# Carbon traps and the critical ratio $v/G$ in a Czochralski crystal

## Problem

A Czochralski silicon crystal contains carbon at a uniform concentration $N$ = 10¹⁷ cm⁻³. It is pulled at a rate $v$, and the axial temperature gradient at the melt interface has magnitude $G$. Vacancies (V) and self-interstitials (I) enter at the interface and recombine as the crystal cools. I want the ratio $v/G$ at which the surviving species changes from I to V when carbon binds part of each species in immobile complexes.

I describe the crystal by a model in which all the parameters of the following table are assumed. Every numerical result below is a result of this model.

| Assumed parameter | Vacancy | Interstitial |
|---|---|---|
| Free equilibrium concentration at the melting point, $C_{Ve}$, $C_{Ie}$ | 6.5 × 10¹⁴ cm⁻³ | 5 × 10¹⁴ cm⁻³ |
| Diffusivity of the free defect, $D_V$, $D_I$ | 5 × 10⁻⁵ cm²/s | 5 × 10⁻⁴ cm²/s |
| Formation energy, $E_V$, $E_I$ | 3.9 eV | 4.1 eV |
| Constant of trapping by carbon, $K_V$, $K_I$ | 2 × 10⁻¹⁹ cm³ | 10⁻¹⁸ cm³ |

The assumed melting temperature is $T_m$ = 1700 K. The crystal radius is $R$ = 15 cm, and the gradient depends on the distance $r$ from the axis as

$$G(r)=G_0\left(1+b\,\frac{r^2}{R^2}\right),$$

with $G_0$ = 30 K/cm and $b$ = 0.5. Two pull rates are given, $v_1$ = 8 × 10⁻⁴ cm/s and $v_2$ = 10⁻³ cm/s.

- **(a)** Derive the critical ratio $(v/G)_{cr}$ in the presence of immobile traps.
- **(b)** Evaluate it with and without the carbon, and find the critical pull rates on the axis.
- **(c)** Find the carbon concentration from which on no pull rate leaves vacancies.
- **(d)** Decide which species survives on the axis at $v_1$, and find the carbon concentration at which the answer changes.
- **(e)** Find the radius of the vacancy-type core at $v_2$, with and without the carbon.

## Premises

I work in the frame of a flat interface. The coordinate $z\ge 0$ points into the crystal, which moves toward positive $z$ at speed $v>0$. The symbols $C_V(z)$ and $C_I(z)$ denote the concentrations of free defects, and $k$ is Boltzmann's constant.

1. The state is steady. Defects move along $z$ by transport with the crystal and by Fickian diffusion, and I treat each radius as an independent column. The diffusivities are constant through the recombination layer, which in the model extends over all $z\ge0$.
2. The temperature obeys $1/T=1/T_m+Gz/T_m^2$, so that $dT/dz=-G$ at $z=0$.
3. The equilibrium concentration of free species $X$ (V or I) is $C_X^{eq}(T)=C_{Xe}\exp[-(E_X/k)(1/T-1/T_m)]$, unaffected by carbon. The interface holds both free species at equilibrium: $C_X(0)=C_{Xe}$.
4. In the bulk, defects are created and destroyed in V–I pairs, and there are no other sources or sinks. The pair reaction is fast enough to maintain $C_VC_I=C_V^{eq}C_I^{eq}$ at each $z$.
5. A complex consists of one carbon atom and one defect, does not diffuse, and is in local equilibrium with the free defects. By mass action the trapped concentration is $p_XC_X$, with $p_X=K_XN$. I set the concentration of empty traps equal to $N$ and take $K_X$, hence $p_X$, constant through the layer.
6. Far from the interface the concentrations tend to finite limits and their gradients vanish.

## Solution

### (a) The critical ratio

**The conserved flux.** The moving crystal carries both free and trapped defects, whereas diffusion acts on the free ones. The total fluxes, in cm⁻² s⁻¹, are therefore

$$j_V=v(1+p_V)C_V-D_V\frac{dC_V}{dz},\qquad j_I=v(1+p_I)C_I-D_I\frac{dC_I}{dz}.$$

Trapping and release move a defect between the free and the bound state without changing the total of its species. Recombination removes one defect of each species, so $dj_V/dz=dj_I/dz$, and the difference

$$J=j_V-j_I \tag{1}$$

is independent of $z$. By premise 6,

$$\frac{J}{v}=(1+p_V)\,C_V(\infty)-(1+p_I)\,C_I(\infty). \tag{2}$$

**The recombination length.** Premises 2 to 4 give

$$C_VC_I=C_{Ve}C_{Ie}\exp\left[-\frac{(E_V+E_I)\,Gz}{kT_m^2}\right]=C_{Ve}C_{Ie}\,e^{-2z/\ell}, \tag{3}$$

where I define

$$E=\frac{E_V+E_I}{2},\qquad \ell=\frac{kT_m^2}{EG}. \tag{4}$$

The product (3) tends to zero, so at most one species survives. By (2), vacancies survive if $J>0$ and interstitials survive if $J<0$. The critical condition is $J=0$.

**One equation for the profile.** With $x=z/\ell$, I satisfy (3) by writing

$$C_V=C_{Ve}\,e^{-x+w(x)},\qquad C_I=C_{Ie}\,e^{-x-w(x)},$$

where premise 3 requires $w(0)=0$. With a prime for $d/dx$, the gradients are $dC_V/dz=(w'-1)C_V/\ell$ and $dC_I/dz=-(w'+1)C_I/\ell$. I insert them in (1), multiply by $\ell e^{x}$ and collect the terms in $w'$:

$$\left(B_Ve^{w}+B_Ie^{-w}\right)w'=A_Ve^{w}-A_Ie^{-w}-J\ell\,e^{x}. \tag{5}$$

The four constants, each in cm⁻¹ s⁻¹, are

$$B_X=D_XC_{Xe},\qquad A_X=v\ell\,(1+p_X)\,C_{Xe}+B_X .$$

Equation (5) is of first order and its initial value is fixed, so it is the condition at infinity that constrains $J$.

**The sign of $J$.** For $J=0$, equation (5) reads $w'=f(w)$, with

$$f(w)=\frac{A_Ve^{w}-A_Ie^{-w}}{B_Ve^{w}+B_Ie^{-w}}.$$

This function increases with $w$, and its upper limit exceeds 1:

$$\frac{df}{dw}=\frac{2\,(A_VB_I+A_IB_V)}{\left(B_Ve^{w}+B_Ie^{-w}\right)^2}>0,\qquad f(\infty)=1+\frac{v\ell\,(1+p_V)}{D_V}>1 .$$

Suppose that $A_V\ge A_I$ and $J\le0$, with at least one of the two inequalities strict. Then (5) gives $w'(0)>0$, so $w$ becomes positive. From there on $w'\ge f(w)>f(0)\ge0$, and since $f$ increases, $w$ grows without bound. Its slope eventually stays above a constant larger than 1. Hence $w-x\to\infty$ and $C_V$ diverges, which contradicts premise 6.

It follows that $A_V>A_I$ requires $J>0$, and that $A_V=A_I$ excludes $J<0$. Equation (5) is unchanged when I exchange the labels V and I and reverse the signs of $w$ and $J$. Therefore $A_V<A_I$ requires $J<0$, and $A_V=A_I$ excludes $J>0$. In every solution that meets the premises, $J$ thus has the sign of

$$A_V-A_I=\frac{kT_m^2}{E}\,\frac{v}{G}\,\Delta-\left(D_IC_{Ie}-D_VC_{Ve}\right), \tag{6}$$

where

$$\Delta=C_{Ve}(1+p_V)-C_{Ie}(1+p_I)$$

is the excess of vacancies over interstitials at the interface, free and trapped defects counted together. When $A_V=A_I$, the function $w=0$ solves (5) with $J=0$ and meets both boundary conditions. In this critical state both species decay as $e^{-z/\ell}$.

**Result.** Setting (6) to zero gives

$$\boxed{\left(\frac{v}{G}\right)_{cr}=\frac{E}{kT_m^2}\;\frac{D_IC_{Ie}-D_VC_{Ve}}{C_{Ve}(1+p_V)-C_{Ie}(1+p_I)}} \tag{7}$$

This holds under premises 1 to 6, for $D_IC_{Ie}>D_VC_{Ve}$ and $\Delta>0$. Expression (6) then increases with $v/G$, so vacancies survive above the critical ratio and interstitials below it.

The numerator contains no trap parameter. In terms of the total concentration $(1+p_X)C_X$, each species diffuses with the reduced coefficient $D_X/(1+p_X)$, and the two factors cancel in the product of diffusivity and concentration.

### (b) Values with and without carbon

I write $\xi$ for the critical ratio (7) and $\xi_0$ for its value at $p_V=p_I=0$. The mean formation energy is $E$ = 4.0 eV and $kT_m$ = 0.1465 eV, so

$E/(kT_m^2)$ = 4.0 eV / (0.1465 eV × 1700 K) = 0.01606 K⁻¹.

On the axis, (4) gives $\ell$ = 2.08 cm. The numerator of (7) is positive:

$D_IC_{Ie}-D_VC_{Ve}$ = (2.50 × 10¹¹ − 3.25 × 10¹⁰) cm⁻¹ s⁻¹ = 2.18 × 10¹¹ cm⁻¹ s⁻¹.

Without carbon the denominator is $\Delta_0=C_{Ve}-C_{Ie}$ = 1.50 × 10¹⁴ cm⁻³, and

$\xi_0$ = 0.01606 K⁻¹ × 2.18 × 10¹¹ cm⁻¹ s⁻¹ / (1.50 × 10¹⁴ cm⁻³) = **2.33 × 10⁻⁵ cm²/(K s)**.

With carbon, $p_V=K_VN$ = 0.020 and $p_I=K_IN$ = 0.10. At the interface the traps hold 1.3 × 10¹³ cm⁻³ of vacancies and 5.0 × 10¹³ cm⁻³ of interstitials, which together occupy a fraction 6.3 × 10⁻⁴ of the carbon atoms. The denominator becomes

$\Delta$ = (6.63 × 10¹⁴ − 5.50 × 10¹⁴) cm⁻³ = 1.13 × 10¹⁴ cm⁻³.

It is still positive, so (7) applies:

$\xi$ = 0.01606 K⁻¹ × 2.18 × 10¹¹ cm⁻¹ s⁻¹ / (1.13 × 10¹⁴ cm⁻³) = **3.09 × 10⁻⁵ cm²/(K s)**.

The traps raise the critical ratio by 32.7 %. The critical pull rate on the axis rises from $\xi_0G_0$ = 6.99 × 10⁻⁴ cm/s (0.419 mm/min) to $\xi G_0$ = 9.27 × 10⁻⁴ cm/s (0.556 mm/min).

I check this rate by adding up the fluxes at the interface of the carbon-rich crystal, for the critical profile and $v=\xi G_0$.

| Flux in cm⁻² s⁻¹ | Vacancies | Interstitials |
|---|---|---|
| Free, carried by the crystal: $vC_{Xe}$ | 6.03 × 10¹¹ | 4.64 × 10¹¹ |
| Trapped, carried by the crystal: $vp_XC_{Xe}$ | 1.21 × 10¹⁰ | 4.64 × 10¹⁰ |
| Diffusing: $D_XC_{Xe}/\ell$ | 1.57 × 10¹⁰ | 1.20 × 10¹¹ |
| Total | 6.31 × 10¹¹ | 6.31 × 10¹¹ |

The totals agree, as $J=0$ requires. The crystal carries in more free vacancies than free interstitials, and the interstitials make up the difference by diffusion and by their larger trapped flux.

### (c) Dependence on the carbon concentration

Since the traps leave the numerator of (7) unchanged,

$$\frac{\xi}{\xi_0}=\frac{\Delta_0}{\Delta}=\left[1-\frac{p_IC_{Ie}-p_VC_{Ve}}{C_{Ve}-C_{Ie}}\right]^{-1}. \tag{8}$$

For positive $\Delta_0$ and $\Delta$, the critical ratio rises if $p_IC_{Ie}>p_VC_{Ve}$ and falls in the opposite case. The shift vanishes at $p_I/p_V=C_{Ve}/C_{Ie}$ = 1.3, and the model's value $p_I/p_V$ = 5.0 lies above this. Equal trapping, $p_V=p_I=p$, would lower the ratio to $\xi_0/(1+p)$.

Differentiating (7) gives the sensitivities

$$\frac{\partial\ln\xi}{\partial p_I}=\frac{C_{Ie}}{\Delta},\qquad \frac{\partial\ln\xi}{\partial p_V}=-\frac{C_{Ve}}{\Delta}.$$

At zero trapping their magnitudes are 3.33 and 4.33. Both exceed 1 because the trapped defects are measured against the difference $\Delta_0$, which is smaller than either concentration.

With $p_X=K_XN$, equation (8) becomes

$$\xi(N)=\frac{\xi_0}{1-N/N_*},\qquad N_*=\frac{C_{Ve}-C_{Ie}}{K_IC_{Ie}-K_VC_{Ve}}. \tag{9}$$

The products $K_XC_{Xe}$ are pure numbers, and

$N_*$ = 1.50 × 10¹⁴ cm⁻³ / (5.0 × 10⁻⁴ − 1.3 × 10⁻⁴) = **4.05 × 10¹⁷ cm⁻³**.

The critical ratio diverges as $N$ approaches $N_*$ from below. For $N\ge N_*$ I have $\Delta\le0$ and return to (6). Its first term is then zero or negative, and a positive quantity is subtracted from it. Hence $J<0$, and interstitials survive at every pull rate. The given crystal has $N/N_*$ = 0.247.

### (d) The surviving species at the first pull rate

On the axis $v_1/G_0$ = 8 × 10⁻⁴ cm/s / (30 K/cm) = 2.67 × 10⁻⁵ cm²/(K s). This lies above $\xi_0$ and below $\xi$. On its axis the carbon-free crystal is therefore **vacancy-type**, and the carbon-rich crystal is **interstitial-type**. Because $G$ increases with $r$, the ratio $v_1/G$ falls outward, and the carbon-rich crystal is interstitial-type over its whole cross-section.

The axis changes type at the concentration $N_1$ for which $\xi(N_1)=v_1/G_0$. From (9),

$$N_1=N_*\left(1-\frac{\xi_0G_0}{v_1}\right),$$

so $N_1$ = 4.05 × 10¹⁷ cm⁻³ × (1 − 0.8734) = **5.13 × 10¹⁶ cm⁻³**.

### (e) The vacancy-type core at the second pull rate

By premise 1, I apply (7) at each radius with the local gradient. Vacancies survive where $v/G(r)>\xi$, which is the region inside the radius $r_b$ defined by $G(r_b)=v/\xi$:

$$r_b=R\sqrt{\frac{1}{b}\left(\frac{v}{\xi G_0}-1\right)}. \tag{10}$$

This boundary lies inside the crystal for $1<v/(\xi G_0)<1+b$. At $v_2$ both crystals meet the condition, with $\xi_0$ in place of $\xi$ for the carbon-free one.

I compare the critical pull rate on the axis, $\xi(N)G_0$, with that at the rim, $(1+b)\,\xi(N)G_0$, as the carbon concentration varies at fixed $G_0$ = 30 K/cm and $b$ = 0.5. The whole cross-section is interstitial-type below the lower curve and vacancy-type above the upper one, and between them the crystal has a vacancy-type core. Both curves rise with $N$, and the core vanishes where the lower one crosses the pull rate: at $N_1$ = 5.13 × 10¹⁶ cm⁻³ for $v_1$ and at 1.22 × 10¹⁷ cm⁻³ for $v_2$.

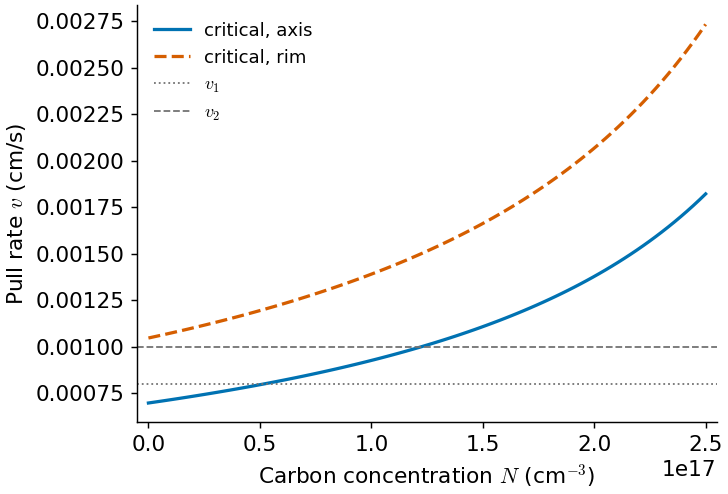

| Quantity | Without carbon | With carbon |
|---|---|---|
| $v_2$ divided by the critical pull rate on the axis | 1.431 | 1.078 |
| Gradient at the boundary, $G(r_b)$ | 42.9 K/cm | 32.3 K/cm |
| Core radius $r_b$ | **13.9 cm** | **5.93 cm** |
| Vacancy-type share of the cross-section, $r_b^2/R^2$ | 86.3 % | 15.6 % |

In (10) the pull rate and the traps enter through the single combination $v/\xi$. Multiplying the pull rate by $\xi/\xi_0$ = 1.33 at unchanged $G(r)$ therefore restores the boundary of the carbon-free crystal: the carbon-rich model crystal has a vacancy-type core of radius 13.9 cm when it is pulled at 0.00133 cm/s (0.796 mm/min).